# How many channels does lead 2 have?

A chaotic, phase-coherent cavity connects two leads through ideal contacts. Lead 1 is widened channel by channel, while lead 2 keeps a fixed number $N_2$ that the axes don't reveal. The blue points in panel (b) do.

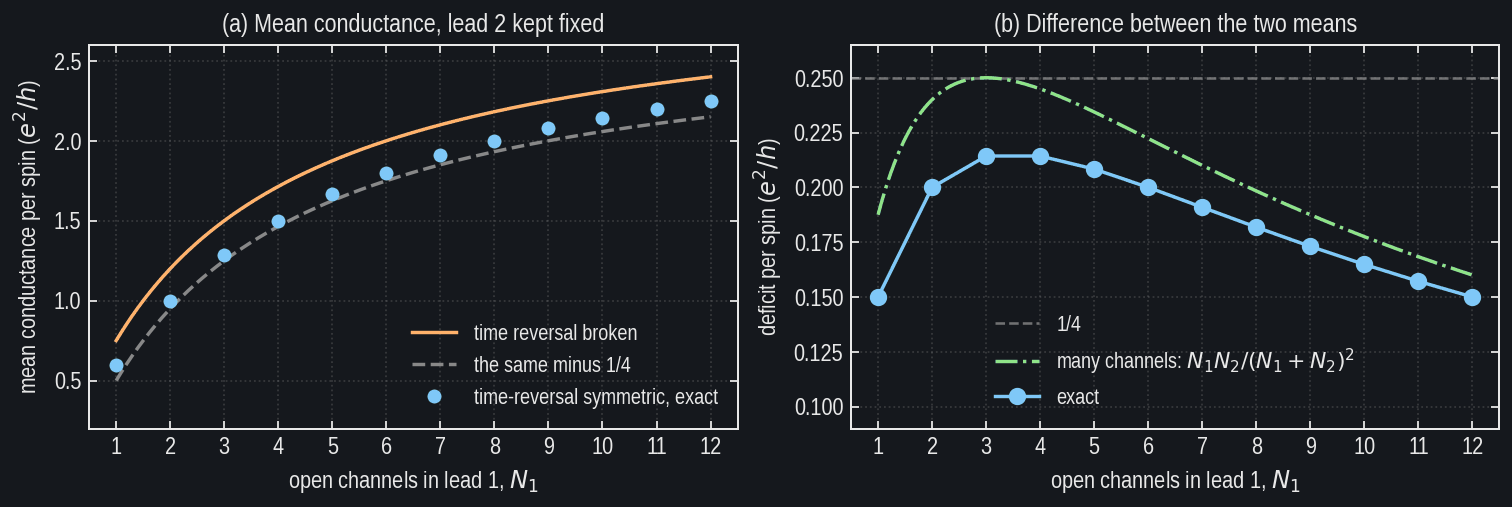

## Sharing out the electron

Let $M=N_1+N_2$. In the random-matrix average with time reversal broken, an electron leaves through each channel with probability $1/M$. With time-reversal symmetry, each path back into the entrance channel interferes constructively with its reverse. That channel then counts double, so every other channel receives $1/(M+1)$.

Summing over the $N_1N_2$ pairs that join the leads gives the two mean conductances in (a). Their difference is

$$
\delta=N_1N_2\left(\frac1M-\frac1{M+1}\right)=\frac{N_1N_2}{M(M+1)} .
$$

## Reading $N_2$

Add one channel to lead 1:

$$
\frac{\delta(N_1+1)}{\delta(N_1)}=\frac{(N_1+1)(N_1+N_2)}{N_1(N_1+N_2+2)} .
$$

Numerator minus denominator is $N_2-N_1$. So $\delta$ rises while $N_1<N_2$, stays level for exactly one step, then falls. Find the two neighbouring blue points of equal height at the top: the left one sits at $N_1=N_2$.

Test your value on the leftmost blue point, whose height must be $N_2/[(N_2+1)(N_2+2)]$.